# Stroh roots of a cubic crystal on cube axes: which pair belongs to a half-space

## The wrong attempt

**Student.** The calculation I am about to give, for a silicon surface under an array of long lines, is wrong: it puts zero deflection where the pressure peaks. Yet it satisfies equilibrium and both surface conditions, so I cannot see which line could be at fault.

**Lecturer.** Start from the premises, because a solution can meet every condition you wrote down and violate one you left out.

**Student.** The axes $x_1,x_2,x_3$ lie along [100], [010] and [001]. The crystal fills $x_2>0$, so $x_2$ is the depth below a cube face and a positive $u_2$ points into the solid. The lines run along [001], nothing depends on $x_3$, and $u_3=0$. I use static linear elasticity without body forces and count tension as positive. The stiffnesses, in Voigt notation, obey the stability conditions $c_{11}-c_{12}>0$, $c_{11}+2c_{12}>0$ and $c_{44}>0$.

I replace the lines by the pressure they exert and treat one Fourier component of it, with pitch $L$ and wavenumber $q=2\pi/L>0$:

$$\sigma_{22}=-P\cos qx_1,\qquad \sigma_{12}=0\qquad\text{at }x_2=0. \tag{1}$$

The mean pressure adds a uniform stress by superposition, and I leave it out. With $\partial_j=\partial/\partial x_j$, Hooke's law reads

$$\sigma_{11}=c_{11}\partial_1u_1+c_{12}\partial_2u_2,\quad \sigma_{22}=c_{12}\partial_1u_1+c_{11}\partial_2u_2,\quad \sigma_{12}=c_{44}(\partial_2u_1+\partial_1u_2). \tag{2}$$

I try a mode of Stroh's form, $\mathbf u=\mathbf a\,e^{iq(x_1+px_2)}$, and take the real part at the end. The equilibrium equations $\partial_1\sigma_{11}+\partial_2\sigma_{12}=0$ and $\partial_1\sigma_{12}+\partial_2\sigma_{22}=0$ become

$$\begin{pmatrix}c_{11}+c_{44}p^2&(c_{12}+c_{44})p\\ (c_{12}+c_{44})p&c_{44}+c_{11}p^2\end{pmatrix}\begin{pmatrix}a_1\\a_2\end{pmatrix}=0. \tag{3}$$

Setting the determinant to zero and dividing by $c_{11}c_{44}$ gives

$$p^4+2kp^2+1=0,\qquad k=\frac{c_{11}^2-c_{12}^2-2c_{12}c_{44}}{2c_{11}c_{44}}. \tag{4}$$

**Lecturer.** That is correct, and two factorizations locate the roots:

$$1+k=\frac{(c_{11}-c_{12})(c_{11}+c_{12}+2c_{44})}{2c_{11}c_{44}},\qquad 1-k=\frac{(c_{11}+c_{12})(2c_{44}-c_{11}+c_{12})}{2c_{11}c_{44}}. \tag{5}$$

Stability makes $k>-1$. An isotropic solid, for which $2c_{44}=c_{11}-c_{12}$, has $k=1$, and a larger $c_{44}$ gives $k<1$.

**Student.** For silicon the compiled values (Oses 2018) are $c_{11}=$ 165.64 GPa, $c_{12}=$ 63.94 GPa and $c_{44}=$ 79.51 GPa. They give $k=$ 0.5004, so I work with $-1<k<1$. The quartic then factors into $(p^2-2\alpha p+1)(p^2+2\alpha p+1)$, and its four roots are

$$p=\pm\alpha\pm i\beta,\qquad \alpha=\sqrt{\frac{1-k}{2}},\qquad \beta=\sqrt{\frac{1+k}{2}}, \tag{6}$$

with independent signs and $\alpha^2+\beta^2=1$. For silicon $\alpha=$ 0.4998 and $\beta=$ 0.8661.

The first row of (3) is solved by $a_1=-(c_{12}+c_{44})p$ and $a_2=c_{11}+c_{44}p^2$. By (2), the shear stress of this mode has the amplitude $iqc_{44}\,g(p)$, where $g(p)=c_{11}-c_{12}p^2$. Equilibrium then gives $\sigma_{11}=-p\,\sigma_{12}$ and $\sigma_{22}=-\sigma_{12}/p$ for the mode. I label each mode by its shear-stress amplitude $D_j$ and superpose:

$$\begin{aligned}(\sigma_{11},\sigma_{12},\sigma_{22})&=\operatorname{Re}\sum_j D_j\left(-p_j,\;1,\;-\frac1{p_j}\right)e^{iq(x_1+p_jx_2)},\\ \mathbf u&=\operatorname{Re}\sum_j\frac{D_j\,\mathbf a(p_j)}{iqc_{44}\,g(p_j)}\,e^{iq(x_1+p_jx_2)}.\end{aligned} \tag{7}$$

There are two surface conditions, so I keep two roots, one for each value of $p^2$. Conditions (1) require $D_1+D_2=0$ and $D_1/p_1+D_2/p_2=P$, whence

$$D_1=-D_2=\frac{P\,p_1p_2}{p_2-p_1}. \tag{8}$$

I write the surface values as $u_2=\operatorname{Re}(We^{iqx_1})$ and $\sigma_{11}=\operatorname{Re}(Te^{iqx_1})$. From (7), $T=-D_1(p_1-p_2)$ and

$$W=\frac{D_1}{iqc_{44}}\,\frac{c_{11}(c_{12}+c_{44})(p_1^2-p_2^2)}{g(p_1)\,g(p_2)}. \tag{9}$$

Since $p_1^2+p_2^2=-2k$ and $p_1^2p_2^2=1$, the denominator is

$$g(p_1)g(p_2)=c_{11}^2+2kc_{11}c_{12}+c_{12}^2=\frac{(c_{11}^2-c_{12}^2)(c_{12}+c_{44})}{c_{44}}.$$

It does not vanish, because $k<1$ implies $c_{12}+c_{44}>(c_{11}+c_{12})/2>0$. Inserting (8) leaves

$$W=\frac{iSP}{q}\,p_1p_2\,(p_1+p_2),\qquad T=P\,p_1p_2,\qquad S=\frac{c_{11}}{c_{11}^2-c_{12}^2}. \tag{10}$$

Finally, (4) gives $p^2=-k\pm2i\alpha\beta$, and of each value I take the square root with positive real part:

$$p_1=\alpha+i\beta,\qquad p_2=\alpha-i\beta.\qquad\textbf{(wrong)} \tag{11}$$

Then $p_1p_2=1$ and $p_1+p_2=2\alpha$, so at the surface

$$u_2=-\frac{2\alpha SP}{q}\sin qx_1,\qquad \sigma_{11}=+P\cos qx_1.\qquad\textbf{(wrong)} \tag{12}$$

## The symptom

**Lecturer.** You press with a cosine and the surface answers with a sine, a quarter of a pitch out of step.

**Student.** But the crystal is anisotropic. Why should it not push the ripple sideways?

**Lecturer.** Because the reflection $x_1\to-x_1$, $u_1\to-u_1$ leaves both Hooke's law (2) and the load (1) unchanged. If the stresses die away with depth, Kirchhoff's uniqueness theorem fixes the periodic displacement up to a rigid translation. The solution must then equal its mirror image, so $u_2$ is even in $x_1$, whereas yours is odd.

The energy gives a second test. When the load is raised slowly from zero, the work per unit area, averaged over a pitch, is

$$\mathcal W=\tfrac12\left\langle P\cos qx_1\;u_2(x_1,0)\right\rangle=\tfrac14P\operatorname{Re}W. \tag{13}$$

Your $W$ is imaginary, so your load does no work. By Clapeyron's theorem this work equals the stored energy of a decaying field, and that energy is positive in a stressed, stable crystal.

The isotropic limit gives a third test. As $k\to1$, $\alpha\to0$ and your deflection vanishes, so a solid of finite stiffness would not yield to pressure at all.

**Student.** Your first two arguments suppose that the stresses die away with depth. I never imposed that.

## The faulty line

**Lecturer.** That is the missing premise: the crystal is loaded at its surface, and the stress of this Fourier component must vanish as $x_2\to\infty$. Put (11) into (7) and (8), with $z=qx_2$ and $\theta=qx_1+\alpha z$. Your stresses are

$$\sigma_{12}=\frac P\beta\sinh\beta z\,\sin\theta,\qquad \sigma_{22}=-P\left(\cosh\beta z\,\cos\theta+\frac\alpha\beta\sinh\beta z\,\sin\theta\right).\qquad\textbf{(wrong)} \tag{14}$$

They meet (1) at $z=0$ and grow exponentially below it. The reason is the modulus of a mode,

$$\left|e^{iq(x_1+px_2)}\right|=e^{-q\,x_2\operatorname{Im}p}. \tag{15}$$

A mode decays into $x_2>0$ when $q\operatorname{Im}p>0$. The faulty line is (11), which keeps one root with each sign of the imaginary part. Equations (3) to (10) hold for either square root of each $p^2$, so substituting back into equilibrium and the surface conditions could not expose the slip.

**Student.** I object. A real field is half the sum of a complex field and its conjugate, so the root $\alpha-i\beta$ is present as soon as $\alpha+i\beta$ is. How can you forbid it?

**Lecturer.** Look at the exponential that carries it. The conjugate of $e^{iq(x_1+px_2)}$ is $e^{-iq(x_1+\bar px_2)}$, in which the wavenumber and the imaginary part of the root have both changed sign. Their product is unchanged, and the conjugate term decays too. You attached $\alpha-i\beta$ to $+q$, which makes a different, growing mode.

**Student.** Then can I be sure of two decaying modes for my two conditions? A real root would neither grow nor decay.

**Lecturer.** Write the quartic as $(p^2-1)^2+2(1+k)p^2$. Since $k>-1$, it is positive for every real $p$, so no root is real. Its coefficients are real, so the roots form two conjugate pairs, and two of them lie in the upper half-plane.

## The mended derivation

**Student.** Then I keep $p_1$ and take the other square root of $p_2^2$:

$$p_1=\alpha+i\beta,\qquad p_2=-\alpha+i\beta,\qquad p_1p_2=-1,\qquad p_1+p_2=2i\beta. \tag{16}$$

Equation (10) now gives $T=-P$ and a real $W$. At the surface

$$u_2=W\cos qx_1,\qquad \sigma_{11}=-P\cos qx_1, \tag{17}$$

$$W=\frac{2\beta SP}{q}=\frac{P}{q\,(c_{11}+c_{12})}\sqrt{\frac{c_{11}(c_{11}+c_{12}+2c_{44})}{c_{44}(c_{11}-c_{12})}}. \tag{18}$$

From (8), $D_1=-D_2=P/(2\alpha)$, and (7) becomes

$$\begin{aligned}\sigma_{11}&=-Pe^{-\beta z}\left(\cos\alpha z-\frac\beta\alpha\sin\alpha z\right)\cos qx_1,\\ \sigma_{22}&=-Pe^{-\beta z}\left(\cos\alpha z+\frac\beta\alpha\sin\alpha z\right)\cos qx_1,\\ \sigma_{12}&=-\frac P\alpha\,e^{-\beta z}\sin\alpha z\,\sin qx_1.\end{aligned} \tag{19}$$

**Lecturer.** So $\beta$ sets the decay with depth and $\alpha$ sets an oscillation under that decay. Now repeat the three tests. The deflection is even, and the surface sinks where the pressure peaks. The energy density in plane strain is

$$w=\frac S2\left(\sigma_{11}^2+\sigma_{22}^2-\frac{2c_{12}}{c_{11}}\sigma_{11}\sigma_{22}\right)+\frac{\sigma_{12}^2}{2c_{44}}.$$

Averaging it over a pitch with (19) and integrating over depth gives $\beta SP^2/(2q)$, which equals the work (13). In the isotropic limit $\beta\to1$ and $S=(1-\nu^2)/E$, with Young's modulus $E$ and Poisson's ratio $\nu$. The deflection amplitude then tends to the nonzero value $2(1-\nu^2)P/(qE)$.

**Student.** Does (18) depend on $k$ being below 1?

**Lecturer.** For $k>1$ the upper roots are $i\left[\beta\pm\sqrt{(k-1)/2}\right]$. Their product is again $-1$ and their sum is again $2i\beta$. Provided $c_{12}+c_{44}\ne0$, so that (9) is defined, (17) and (18) hold unchanged.

**Student.** I have one more objection. A wafer has a back face, so nothing goes to infinity and the growing modes are admissible.

**Lecturer.** In a plate of thickness $H$ the sum (7) runs over all four roots, and the back face supplies two more conditions. Your field belongs to a plate whose back is loaded by the tractions (14), evaluated at $z=qH$, and your problem contains no such load.

Clamp the back instead, with $u_1=u_2=0$ at $x_2=H$, and take $H=L$. Solving the four linear conditions for silicon gives $|D_j|/P=$ 1.3 × 10⁻⁵ for each growing mode. Your choice forced $|D_2|/P=1/(2\beta)=$ 0.577. The surface deflection of this plate differs from the half-space value (18) by a fraction 4.8 × 10⁻⁵, so a plate one pitch thick supports the mended result.

## The size of the error

**Student.** For numbers I assume a model load with $L=$ 1000 nm and $P=$ 100 MPa, acting on silicon with the stiffnesses above. The mended stresses have the decay length $1/(\beta q)=$ 184 nm. I take the amplitude of $\sigma_{22}$ along $x_1$ from (19), and for the wrong attempt from (14), where it is $P\sqrt{\cosh^2\beta z+(\alpha/\beta)^2\sinh^2\beta z}$.

| Quantity for the model load | Wrong roots (11) | Mended roots (16) |
|---|---|---|
| Amplitude of the surface deflection (nm) | 0.113 | 0.196 |
| Deflection at the pressure peak (nm) | 0 | 0.196 |
| Surface $\sigma_{11}$ at the pressure peak (MPa) | 100 | −100 |
| Work of the load (mJ/m²) | 0 | 4.89 |
| Amplitude of $\sigma_{22}$ at depth $L/4$ (MPa) | 233 | 49.6 |
| Amplitude of $\sigma_{22}$ at depth $L/2$ (MPa) | 879 | 11.4 |
| Amplitude of $\sigma_{22}$ at depth $L$ (MPa) | 1.33 × 10⁴ | 0.432 |

My deflection amplitude is $\alpha/\beta=$ 0.577 times the correct one, too low by 42.3 percent. At least that is the right order of magnitude.

**Lecturer.** Comparing amplitudes hides the shift. Subtracting (17) from (12) gives the error in the deflection,

$$\Delta u_2=-\frac{2SP}{q}\left(\alpha\sin qx_1+\beta\cos qx_1\right).$$

Its amplitude is $2SP/q$, which is $1/\beta$ times the correct amplitude. For silicon the error is therefore 115 percent of the deflection you set out to find, whatever the pitch and the pressure. The surface stress across the lines has the wrong sign, so you predict tension under the pressure peaks where the crystal is in compression. At a depth of one pitch your amplitude of $\sigma_{22}$ is too large by a factor of 3.1 × 10⁴.

The amplitude of $\sigma_{22}$ is plotted against depth for both pairs of roots, on a logarithmic scale, for silicon with $L=$ 1000 nm and $P=$ 100 MPa. Both curves start at $P$, so the surface condition cannot tell them apart, but yours grows exponentially while the mended one stays under the decaying envelope $(P/\alpha)e^{-\beta z}$. The dip at 834 nm is a zero of the oscillation in (19), where $\sigma_{22}$ changes sign.

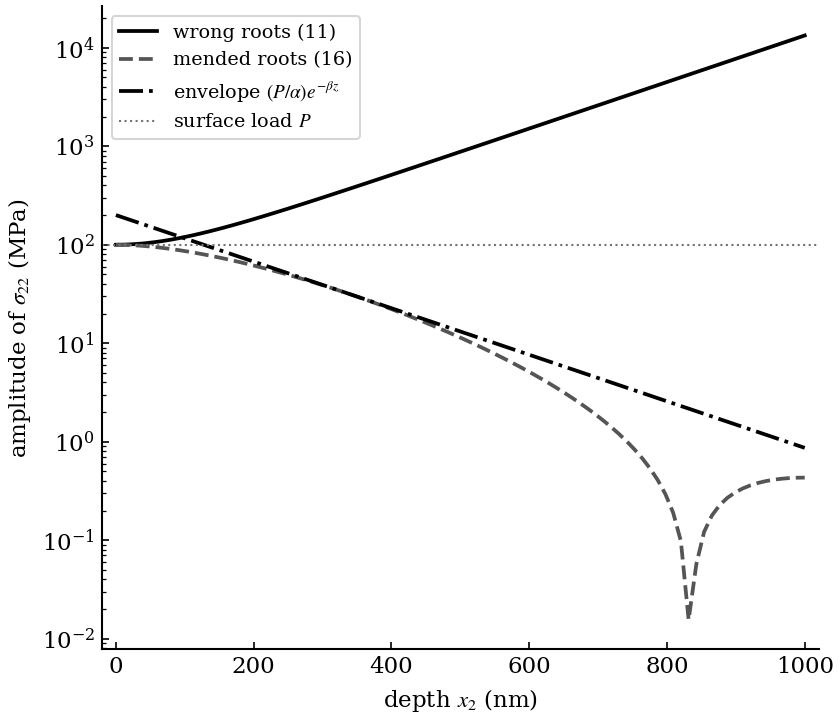

